Does a yield-stress underfill stop at the same distance whatever the gap?

Question

I want to know how far a flocculated nanosilica underfill will travel under a die by capillary action. Its yield stress is 5 Pa, the gap between die and substrate is 30 µm, and I am leaving out the bumps. With a yield stress I expect the front to stop somewhere. A narrower gap sucks harder, but it also resists more. Which effect wins, and does the viscosity come into it? I would like to see the stopping length derived, together with the time the front takes to get there.

Answer

Neither effect wins. Under the premises below the two cancel, and the filled length tends to

L_stop = γ cos θ / τ_y,

where γ is the surface tension, θ the contact angle and τ_y the yield stress. The gap height and the plastic viscosity set the time scale of the approach and drop out of the distance.

Premises and conventions

(a) Die and substrate are rigid, smooth, parallel plates a distance h apart, with no bumps and no side walls. The coordinate x runs along the flow from the inlet, and z is measured from the midplane, so the plates are at z = ±h/2. The front is straight and lies at x = L(t). Forces are counted per unit width.

(b) A reservoir supplies liquid at x = 0 at ambient pressure. The air ahead of the front is vented and stays at ambient pressure. The pressure p is measured from ambient.

(c) The liquid is incompressible, and inertia and gravity are omitted. The filled length is taken to be much greater than h, and the flow is described in the lubrication approximation: the velocity u is along x, the pressure is uniform across the gap, and the inlet and meniscus regions add no pressure drop apart from the Laplace jump at the meniscus.

(d) The meniscus is a circular arc. The surface tension γ and the contact angle θ, measured through the liquid, are constant. The angle is the same on both plates, with 0 ≤ θ < π/2.

(e) The liquid does not slip at the plates. It is a Bingham fluid with constant yield stress τ_y and constant plastic viscosity μ, so it does not cure or change its structure during filling. With τ the shear stress, taken with the sign of du/dz,

du/dz = 0 for |τ| ≤ τ_y,
μ du/dz = τ − τ_y sgn τ for |τ| > τ_y.   (1)

Step 1. The driving pressure

An arc of radius R that meets each plate at the angle θ spans a height 2R cos θ. This height is h, so R = h/(2 cos θ). The front is straight, so the second principal curvature is zero. The meniscus is concave toward the air, and the Young–Laplace law puts the liquid just behind it at p = −ΔP, with

ΔP = γ/R = 2γ cos θ / h.   (2)

The inlet is at p = 0, so ΔP is the pressure drop along the whole column, whatever its length.

Step 2. The stress in the moving column

Without inertia, the balance of forces along x on a fluid element is

∂τ/∂z = ∂p/∂x.

Write G = −∂p/∂x, which by (c) does not depend on z. Mirror symmetry about the midplane gives τ = 0 at z = 0, and integration gives

τ = −G z.   (3)

The magnitude of the stress is therefore greatest at the plates, where it is τ_w = Gh/2.

For an incompressible flow directed along x, continuity gives ∂u/∂x = 0. The shear rate at the wall is then the same at every x. By (1) the wall stress of a moving column is also the same at every x, and so is G. Hence G = ΔP/L, and with (2)

τ_w = (h/2) · 2γ cos θ/(hL) = γ cos θ / L.   (4)

The gap height has cancelled. The suction varies as 1/h and acts on a cross-section proportional to h, so the driving force is ΔP · h = 2γ cos θ for any gap. The two plates resist with the force 2τ_w L, and equating the two forces gives (4) again.

Step 3. The stopping length

If τ_w ≤ τ_y, then by (3) the stress is at or below the yield stress throughout the gap. By (1), du/dz vanishes everywhere, and since u = 0 at the plates the liquid is at rest. Motion therefore requires τ_w > τ_y. By (4) the wall stress falls as the column lengthens, and it reaches τ_y at

L_stop = γ cos θ / τ_y.   (5)

The front cannot advance beyond this length. To show that it does not stall earlier, we need its speed for L < L_stop.

Step 4. The velocity profile

Define the fraction of the stopping length that has been filled,

ξ = L/L_stop = τ_y/τ_w,

where the second equality follows from (4) and (5). By (3) the stress equals the yield stress in magnitude at |z| = z_p, with

z_p = τ_y/G = ξh/2.

The core |z| ≤ z_p moves as a rigid plug of thickness ξh. In the sheared layer z_p < z ≤ h/2 the stress is negative, and (1) becomes

μ du/dz = −Gz + τ_y = −G(z − z_p).

Integrating from the plate, where u = 0, gives

u(z) = (G/(2μ)) [(h/2 − z_p)² − (z − z_p)²].   (6)

The lower half is the mirror image. The plug moves at the value of (6) at z = z_p,

u_p = (G/(2μ)) (h/2 − z_p)² = (Gh²/(8μ)) (1 − ξ)².

To average over the upper half of the gap, take u_p across the whole half and subtract the integral of the term in (z − z_p)² over the sheared layer:

ū = u_p − (2/h) · (G/(2μ)) · (h/2 − z_p)³/3
  = (Gh²/(8μ)) (1 − ξ)² [1 − (1 − ξ)/3]
  = (Gh²/(24μ)) (1 − ξ)² (2 + ξ).   (7)

This is positive for every ξ between 0 and 1. It goes to zero as ξ → 1, when the plug grows to fill the gap.

Step 5. The motion of the front

The meniscus keeps its shape, so conservation of volume gives dL/dt = ū. From Step 4, G = 2τ_y/(ξh). Putting this and L = ξL_stop into (7) gives

dξ/dt = (1 − ξ)² (2 + ξ)/(t₀ ξ),   (8)

with the time scale

t₀ = 12μ L_stop/(τ_y h) = 12μ γ cos θ/(τ_y² h).   (9)

Separate the variables and use the partial fractions

ξ/[(1 − ξ)² (2 + ξ)] = 1/[3(1 − ξ)²] − 2/[9(1 − ξ)] − 2/[9(2 + ξ)].

Choose t = 0 as the instant at which the solution extrapolates to L = 0. Integrating term by term from 0 to ξ gives

t = t₀ f(ξ),
f(ξ) = ξ/[3(1 − ξ)] + (2/9) ln[2(1 − ξ)/(2 + ξ)].   (10)

The function f is finite for every ξ < 1, so the front reaches any length short of L_stop in a finite time. As ξ → 1, the product (1 − ξ) f(ξ) tends to 1/3. Thus f diverges, and at long times

L_stop − L ≈ L_stop t₀/(3t).

The stopping length is the limit of L as t → ∞, and the remaining distance closes as 1/t. The gap and the plastic viscosity enter (10) through t₀ alone. Changing either of them stretches the time axis of the filling curve and leaves its limit unchanged.

For small ξ the integrand is ξ/2 to leading order, so f ≈ ξ²/4. With (5) and (9) the time becomes

t_N = t₀ ξ²/4 = 3μL²/(hγ cos θ).   (11)

The yield stress has dropped out, and (11) is the Washburn law for a Newtonian liquid of viscosity μ between plates. Since (1 − ξ)² (2 + ξ) = 2 − 3ξ + ξ³ is less than 2 for 0 < ξ < 1, the integrand exceeds ξ/2, and t is longer than t_N at every length.

Step 6. Which premises the cancellation uses

The linear form of (1) above yield can be relaxed. Let the magnitude of the shear rate be any continuous function s(|τ|) that is zero up to τ_y and strictly increasing beyond it. Integrate the mean velocity by parts, using u = 0 at the plate, and change the variable to σ = |τ| = 2τ_w z/h:

ū = (2/h) ∫ z s dz = (h/(2τ_w²)) ∫ σ s(σ) dσ.

The first integral runs from 0 to h/2 and the second from τ_y to τ_w. The result is positive whenever τ_w > τ_y and vanishes at τ_w = τ_y. Equation (5) therefore holds for any such flow law, while (7) to (11) belong to the Bingham fluid.

The independence of h does use the fact that the driving pressure is proportional to 1/h. Suppose the plates have different contact angles θ₁ and θ₂, and the inlet is held at a pressure p₀. The arc now spans h = R(cos θ₁ + cos θ₂), so the pressure drop is p₀ + γ(cos θ₁ + cos θ₂)/h. Provided this is positive, setting the wall stress equal to τ_y gives

L_stop = [γ(cos θ₁ + cos θ₂) + p₀h]/(2τ_y).   (12)

Unequal angles replace cos θ by the mean of the two cosines and keep the length independent of the gap. An applied pressure adds a term proportional to h.

Numerical illustration

Take your values, τ_y = 5 Pa and h = 30 µm, under premises (a) to (e). For the rest I assume a model underfill with γ = 0.03 N/m, θ = 30° and μ = 0.5 Pa·s, so the results are those of this model.

Equation (2) gives a suction of ΔP = 1732 Pa. Equation (5) gives

L_stop = 5.20 mm,

which is 173 gap heights. The time scale (9) is t₀ = 208 s. Equations (10) and (11) then give the progress of the front, with the Newtonian time for comparison:

ξ = 0.25: L = 1.30 mm, t = 4.37 s, t_N = 3.25 s
ξ = 0.5: L = 2.60 mm, t = 27.0 s, t_N = 13.0 s
ξ = 0.9: L = 4.68 mm, t = 500 s, t_N = 42.1 s
ξ = 0.99: L = 5.14 mm, t = 6630 s, t_N = 50.9 s

A die of assumed length 10 mm, fed from one edge, is longer than L_stop and does not fill. By (5), filling it in a finite time requires a yield stress below 2.60 Pa at the same γ and θ. Halving the gap instead would double the suction and double every time in the list, and the front would still tend to 5.20 mm.

The filled length L from (10) is plotted against time for gaps of 15, 30 and 60 µm, with τ_y = 5 Pa, γ = 0.03 N/m, θ = 30° and μ = 0.5 Pa·s held fixed. On the logarithmic time axis, each halving of the gap shifts the curve to later times by the same step without changing its shape. All three curves level off at the same L_stop.

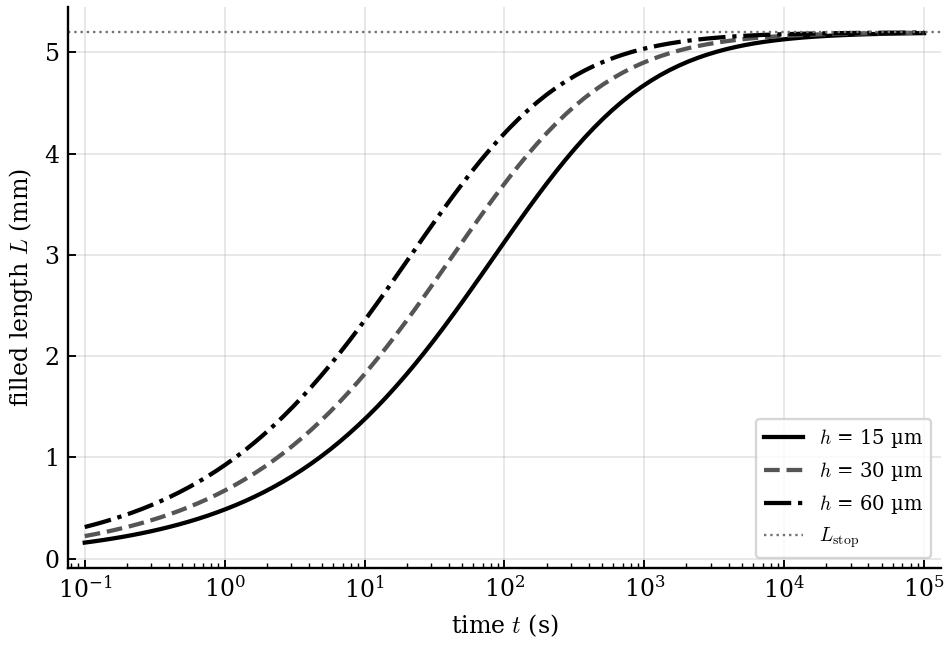

